# Third-neighbour requirement for migration of a dopant–vacancy pair

## Statement

A substitutional dopant and a vacancy sit on a diamond lattice. The vacancy moves by exchange with an atom on a nearest-neighbour site, and the dopant moves when it is the atom exchanged. Shells are counted from the dopant.

1. **Confinement to two shells.** If the vacancy stays on first- and second-neighbour sites, the dopant occupies two sites only, the ends of one bond, and oscillates between them.
2. **Access to the third shell.** If the vacancy can also use the third-neighbour sites, the intact pair migrates over unlimited distances. The shortest path from one first-neighbour site to another that avoids the dopant has four hops. It runs around a six-membered ring and passes one third-neighbour site.
3. **Diffusivity.** For a pair held within three shells,

$$D=\frac{a^2}{8Z}\left[\frac{1}{c_x}+\frac{3}{4c_{12}}+\frac{1}{2c_{23}}\right]^{-1},\qquad Z=4\pi_1+12\pi_2+12\pi_3 .$$

Here $a$ is the cubic lattice constant and $\pi_n$ is the equilibrium weight of one site in shell $n$. The quantity $c_x$ is $\pi_1$ times the rate of dopant–vacancy exchange. The quantity $c_{12}$ is $\pi_1$ times the rate of one particular hop from shell 1 to shell 2, and $c_{23}$ is $\pi_2$ times the rate of one particular hop from shell 2 to shell 3. When $c_{23}\to0$ the diffusivity vanishes.

"Intact" means that the vacancy is no farther away than the third shell. With this definition a visit to the third shell is necessary for long-range motion, and access to it is sufficient when the three kinds of hop have nonzero rates.

## Lattice and labels

In units of $a/4$ the four bond vectors from a site of sublattice A are

$$e_1=(1,1,1),\quad e_2=(1,-1,-1),\quad e_3=(-1,1,-1),\quad e_4=(-1,-1,1).$$

From a site of sublattice B the bonds are $-e_i$. The vectors satisfy $e_1+e_2+e_3+e_4=0$, and this is their only linear relation up to a factor. In the same units $e_i\cdot e_i=3$ and $e_i\cdot e_j=-1$ for $i\ne j$, so

$$\Big|\sum_i n_ie_i\Big|^2=4\sum_i n_i^2-\Big(\sum_i n_i\Big)^2 .$$

The bond length is $b=\sqrt3\,a/4$.

Put the dopant at the origin, on sublattice A. Sites of A have even coordinates whose sum is divisible by 4, so their squared distances are multiples of 8. Sites of B have odd coordinates, so their squared distances leave the remainder 3 on division by 8. The first three shells are therefore these, with different indices denoting different bond vectors:

| Shell | Squared distance, $(a/4)^2$ | Sites | Label |
|---|---|---|---|
| 1 | 3 | 4 | $e_i$ |
| 2 | 8 | 12 | $e_i-e_j$ |
| 3 | 11 | 12 | $e_i+e_k-e_j$ |

The labels exhaust the shells. The second shell consists of the 12 permutations and sign choices of $(\pm2,\pm2,0)$. Of the 24 vectors of type $(\pm3,\pm1,\pm1)$, half belong to B, because reversing one sign moves a vector off that sublattice or onto it.

The nearest neighbours of each kind of site follow by adding $e_m$ on A and subtracting it on B.

- **First shell, $e_i$:** the dopant site, and three second-shell sites $e_i-e_j$.
- **Second shell, $e_i-e_j$:** the first-shell site $e_i$, two third-shell sites $e_i+e_k-e_j$, and the site $2e_i-e_j$ at squared distance 19, outside the third shell.
- **Third shell, $e_i+e_k-e_j$:** the two second-shell sites $e_i-e_j$ and $e_k-e_j$, and two sites at squared distances 16 and 24, outside the third shell.

If the dopant is on B, all relative vectors change sign and the same list holds.

## First derivation: paths of the vacancy

### Two shells hold the dopant on one bond

Let the vacancy start at $e_i$. Apart from exchange with the dopant, it can hop to one of the three sites $e_i-e_j$. Each of these has a single neighbour within the first two shells, namely $e_i$. A vacancy confined to those shells must therefore return to the site from which it left. It cannot reach $e_k$ with $k\ne i$ by going around the dopant.

The remaining move is exchange. It puts the dopant at $e_i$ and the vacancy at the origin. Inversion about the bond midpoint $e_i/2$ maps the diamond lattice onto itself and interchanges the two ends. The new configuration is thus the image of the old one, and the same argument applies to it. The vacancy may visit second neighbours of the displaced dopant, but it must come back to the origin before the next exchange. That exchange returns the dopant to its first site.

By induction over the exchanges, the dopant occupies the two ends of the initial bond and no other site. If the vacancy starts on a second-neighbour site $e_i-e_j$, its first hop within the allowed shells leads to $e_i$, and the argument continues from there.

### The shortest way around the dopant

Consider a path of the vacancy from $e_i$ to $e_k$, with $k\ne i$, that avoids the dopant. Both ends lie on the same sublattice, so the number of hops is even.

Two hops would need a common neighbour other than the dopant, hence $e_i-e_m=e_k-e_l$ with $m\ne i$ and $l\ne k$. The coefficients of $e_i+e_l-e_k-e_m=0$ sum to zero, whereas the one linear relation among the bond vectors has equal coefficients. All coefficients must therefore cancel. This requires $i=k$ or $i=m$, and both are excluded.

For four hops, the second position is $e_i-e_m$ and the fourth is $e_k-e_l$. The middle position is a neighbour of both:

$$e_i-e_m+e_p=e_k-e_l+e_q .$$

By the same cancellation, the index collections $\{i,p,l\}$ and $\{k,q,m\}$ agree, with repetitions counted. Since $i$ differs from $k$ and $m$, it must equal $q$. Since $k$ differs from $i$ and $l$, it must equal $p$. Then $l=m$, and the middle position is

$$e_i+e_k-e_m .$$

The condition $m\ne i$ holds because the path avoids the dopant on its first hop, and $m=l\ne k$ holds for the last hop. The middle position is thus a third-neighbour site. Together with the dopant site the path closes the six-membered ring

$$0,\quad e_i,\quad e_i-e_m,\quad e_i+e_k-e_m,\quad e_k-e_m,\quad e_k .$$

For $i=1$, $k=2$, $m=4$ the ring has the coordinates

$$(0,0,0),\ (1,1,1),\ (2,2,0),\ (3,1,-1),\ (2,0,-2),\ (1,-1,-1).$$

There are two choices of $m$ for each pair $i,k$, and hence two such rings.

### Repeated rings carry the pair forward

Start with the dopant at the origin and the vacancy at $e_i$. The following round uses two rings.

1. Four hops take the vacancy around a ring to $e_k$.
2. Exchange puts the dopant at $e_k$ and the vacancy at the origin.
3. Four hops take the vacancy around a ring of the displaced dopant to $e_k-e_i$.
4. Exchange puts the dopant at $e_k-e_i$ and the vacancy at $e_k$.

The vacancy now stands at $+e_i$ from the dopant, as it did at the start. The whole pair has been translated by $e_k-e_i$, a distance $a/\sqrt2$, in ten vacancy hops. After $n$ rounds the displacement is $n(e_k-e_i)$, which has no upper bound. During every round the vacancy stays within the first three shells, so the pair remains intact. This proves statements 1 and 2.

## Second derivation: a coordinate without drift

This route starts from hopping rates and obtains the diffusivity. It finds a coordinate that follows the dopant at a bounded distance and whose mean rate of change is zero in every state.

### Balance equations

Let $s$ be a state of the pair, with dopant position $d$ and a vacancy label from the table. Let $w_{ss'}$ be the rate from $s$ to $s'$. Detailed balance gives symmetric coefficients

$$c_{ss'}=\pi_sw_{ss'}=\pi_{s'}w_{s's}.$$

They take the values $c_x$, $c_{12}$ and $c_{23}$ for the three kinds of move. Hops to sites beyond the third shell have zero rate. Let $c_x$ and $c_{12}$ be positive.

Write $\rho=+1$ for a dopant on A and $\rho=-1$ for one on B, and let $e_i$ now denote bond vectors of length $b$. Seek a coordinate $y=d+\rho q$, where $q$ depends on the label of the vacancy:

$$q_i=\alpha e_i,\qquad q_{ij}=\beta e_i+\gamma e_j,\qquad q_{ikj}=\tfrac12(q_{ij}+q_{kj}).$$

The three forms belong to shells 1, 2 and 3. The coordinate has zero drift if $\sum_{s'}c_{ss'}\,[y(s')-y(s)]=0$ for every $s$.

**Third shell.** The condition holds, because $q_{ikj}$ is the mean of its values at the two accessible neighbours.

**Second shell.** The two hops outward change $q$ by $\beta(e_k-e_i)/2$, where $k$ takes the two values other than $i$ and $j$. Since the four bond vectors sum to zero,

$$\sum_{k\ne i,j}(e_k-e_i)=-3e_i-e_j .$$

Zero drift then reads

$$c_{12}\big[(\alpha-\beta)e_i-\gamma e_j\big]-\frac{c_{23}\beta}{2}(3e_i+e_j)=0 .$$

As $e_i$ and $e_j$ are linearly independent,

$$\beta=\frac{2c_{12}}{2c_{12}+3c_{23}}\,\alpha,\qquad \gamma=-\frac{c_{23}}{2c_{12}+3c_{23}}\,\alpha .$$

**First shell.** Exchange moves the dopant by $\rho e_i$ and reverses $\rho$. The label $i$ is unchanged, so $y$ changes by $\rho(1-2\alpha)e_i$. The three hops to shell 2 contribute $c_{12}[3(\beta-\alpha)-\gamma]\,e_i$, because $\sum_{j\ne i}e_j=-e_i$. Inserting $\beta$ and $\gamma$ gives

$$c_x(1-2\alpha)=G\alpha,\qquad G=\frac{8c_{12}c_{23}}{2c_{12}+3c_{23}},$$

and therefore

$$\alpha=\frac{c_x}{2c_x+G},\qquad 1-2\alpha=\frac{G}{2c_x+G}.$$

### Confinement when the third shell is closed

Set $c_{23}=0$ and keep the vacancy in the first two shells. Then $G=0$, $\alpha=\beta=\tfrac12$ and $\gamma=0$, so

$$y=d+\tfrac12\rho e_i$$

in both shells. Hops between shells 1 and 2 leave $y$ unchanged, because $q_i=q_{ij}$. Exchange leaves it unchanged, because $1-2\alpha=0$. The coordinate $y$ is therefore conserved in every single event, and it is the midpoint of a bond.

The dopant stays at distance $b/2$ from this fixed point, hence on the sphere that has the bond as a diameter. A third lattice site on that sphere would have distances $p$ and $r$ to the two ends with $p^2+r^2=b^2$ and both nonzero. Both distances would be shorter than $b$, which contradicts the fact that $b$ is the smallest distance between sites. The dopant is thus restricted to the two ends of one bond. This proves statement 1 without tracing any path.

The two ends have equal equilibrium weight by inversion about the midpoint. A dopant that starts at one end is found at the other with probability $\tfrac12$ at long times, and its mean square displacement tends to $b^2/2$.

### Diffusion when the third shell is open

Now let $c_{23}>0$, and let the vacancy label start from its equilibrium distribution. Because the drift is zero in every state, a later increment of $y$ has zero mean whatever the earlier increments were. Mean squares of successive increments therefore add, and $\langle|y(t)-y(0)|^2\rangle=6Dt$ with

$$6DZ=\sum_{s,s'}c_{ss'}|\Delta y|^2 .$$

The sum over $s$ runs over the 28 vacancy positions around one dopant site. The two sublattices give equal sums by inversion.

Write $\Delta y=\Delta d+\Delta u$ with $u=\rho q$. Averaged over the two sublattices, the symmetry of $c_{ss'}$ gives

$$\sum_{s,s'}c_{ss'}\Delta y\cdot\Delta u=-2\sum_su(s)\cdot\sum_{s'}c_{ss'}\Delta y=0 .$$

What remains is $\sum c_{ss'}\Delta y\cdot\Delta d$. The dopant moves in exchanges alone, and there are four first-shell states, so

$$6DZ=4c_x(1-2\alpha)b^2=4b^2\,\frac{c_xG}{2c_x+G}.$$

With $b^2=3a^2/16$ and

$$\frac{2}{G}=\frac{3}{4c_{12}}+\frac{1}{2c_{23}},$$

this is the diffusivity of statement 3. It is positive for $c_{23}>0$.

It remains to pass from $y$ to the dopant. From $\beta$ and $\gamma$ one has $\beta+|\gamma|\le\alpha\le\tfrac12$. Hence $|y-d|\le b/2$ in all three shells, and the displacements of $y$ and of the dopant differ by at most $b$. The root-mean-square displacement of the dopant consequently differs from $\sqrt{6Dt}$ by at most $b$. It grows without bound, which proves the long-range part of statement 2.

### Reading the formula

The bracket in $D$ is a sum of three resistances in series: exchange, passage between shells 1 and 2, and passage between shells 2 and 3. Dropping the first two terms gives the bound

$$D<\frac{a^2c_{23}}{4Z}.$$

Fast exchange between dopant and vacancy cannot lift the diffusivity above this bound. It makes the dopant oscillate faster on its bond, while displacement to new bonds still requires the passages between shells 1 and 2 and between shells 2 and 3.

## Model of an arsenic–vacancy pair at 1000 °C

The temperature is 1273.15 K. The pair is represented by a model with an assumed lattice constant of 0.54 nm and an assumed common rate prefactor $\nu$ of 10¹³ s⁻¹. Energies are measured from the state with the vacancy on a first-neighbour site, and all of them are assumed:

| Quantity | Symbol | Assumed value, eV |
|---|---|---|
| Vacancy in shell 2 | $E_2$ | 0.3 |
| Vacancy in shell 3 | $E_3$ | 0.5 |
| Saddle of dopant–vacancy exchange | $U_x$ | 0.7 |
| Saddle between shells 1 and 2 | $U_{12}$ | 0.9 |
| Saddle between shells 2 and 3 | $U_{23}$ | 1.1 |

The weights are $\pi_1=1$ and $\pi_n=\exp(-E_n/k_BT)$ for $n=2,3$. The coefficients are $c=\nu\exp(-U/k_BT)$ with the saddle energy of the move. Forward and backward rates share one saddle, so detailed balance is satisfied.

These inputs give $Z$ = 4.91 and a pair diffusivity of 5.08 × 10⁻⁸ cm²/s. The term $1/(2c_{23})$ supplies 77.2 % of the bracket, so the third-neighbour passage is the largest resistance in this model.

For a pair that remains intact for 1 ms, $\sqrt{6Dt}$ is 175 nm. If the third shell is closed, the dopant's displacement cannot exceed the bond length of 0.234 nm, and its long-time root-mean-square value is $b/\sqrt2$, or 0.165 nm.

Raising the assumed saddle $U_{23}$ with all other parameters fixed shows the approach to confinement:

| $U_{23}$, eV | $D$, cm²/s |
|---|---|
| 1.1 | 5.08 × 10⁻⁸ |
| 1.3 | 1.01 × 10⁻⁸ |
| 1.5 | 1.70 × 10⁻⁹ |

These values belong to the model. They describe the motion of a pair that exists. The diffusivity of the whole arsenic population also depends on the fraction of arsenic atoms that are paired.

The pair diffusivity $D$ is plotted against the saddle energy $U_{23}$ at 1000 °C, with $U_x$ = 0.7 eV, $U_{12}$ = 0.9 eV and the other model parameters held fixed. At high $U_{23}$ it approaches the bound $a^2c_{23}/(4Z)$ and falls exponentially. At low $U_{23}$ it levels off towards the value set by exchange and the passage between shells 1 and 2.

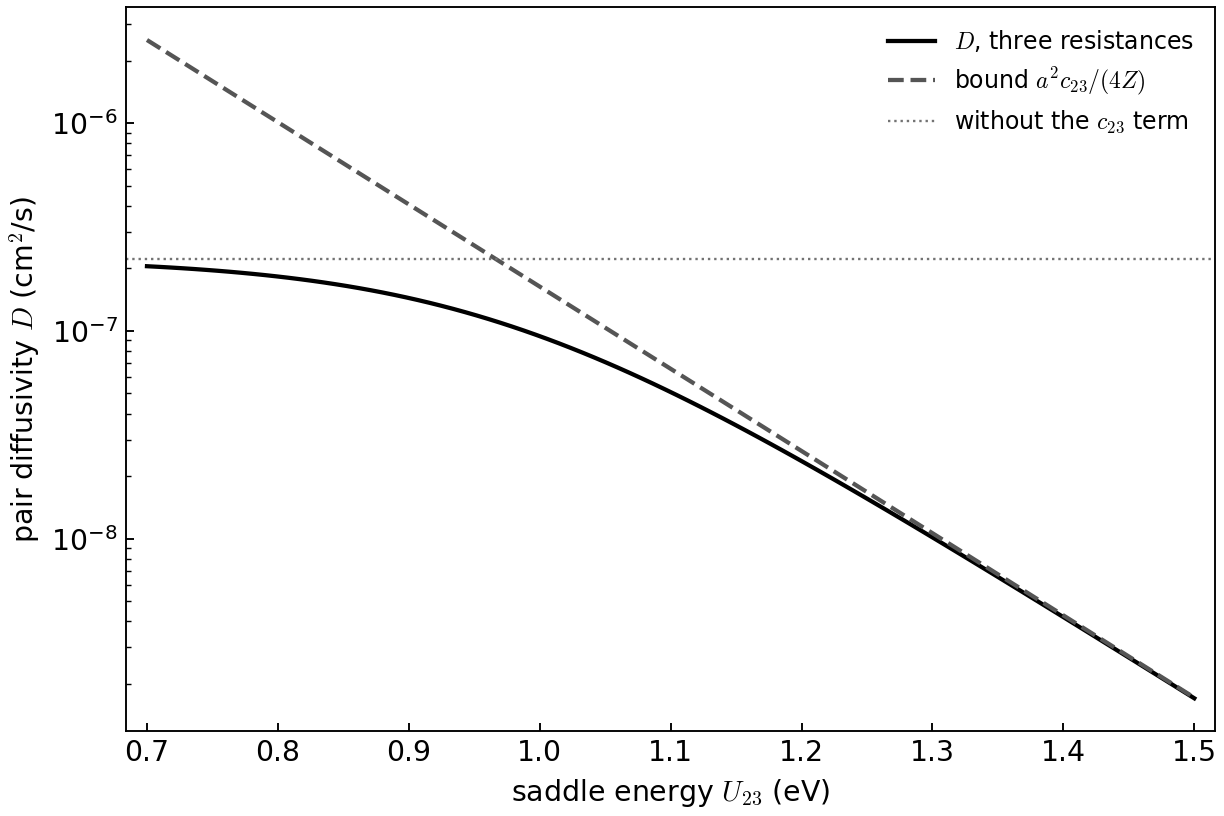

## What each route assumes

**Common premises.** The dopant and the host atoms occupy sites of a diamond lattice. One vacancy is present near the dopant, and it moves by nearest-neighbour exchange. Direct exchange of two atoms, interstitial motion and hops of the vacancy to more distant sites are excluded. An intact pair has its vacancy within three shells.

**Path derivation.** It needs the neighbour relations and the knowledge of which hops are allowed. Temperature, energies, rates and detailed balance do not enter. It yields the two-site confinement, the ring, the hop count and the possibility of unlimited translation. It gives no diffusivity.

**Drift-free coordinate.** It needs the neighbour relations and, in addition, memoryless hops with time-independent rates. The rates obey detailed balance and depend on the shells alone, so that equivalent hops around the dopant have equal coefficients. The diffusivity further uses an equilibrium distribution of the vacancy label at the start. The route yields the conserved bond midpoint for a closed third shell and the value of $D$ for an open one. It does not identify the shortest path.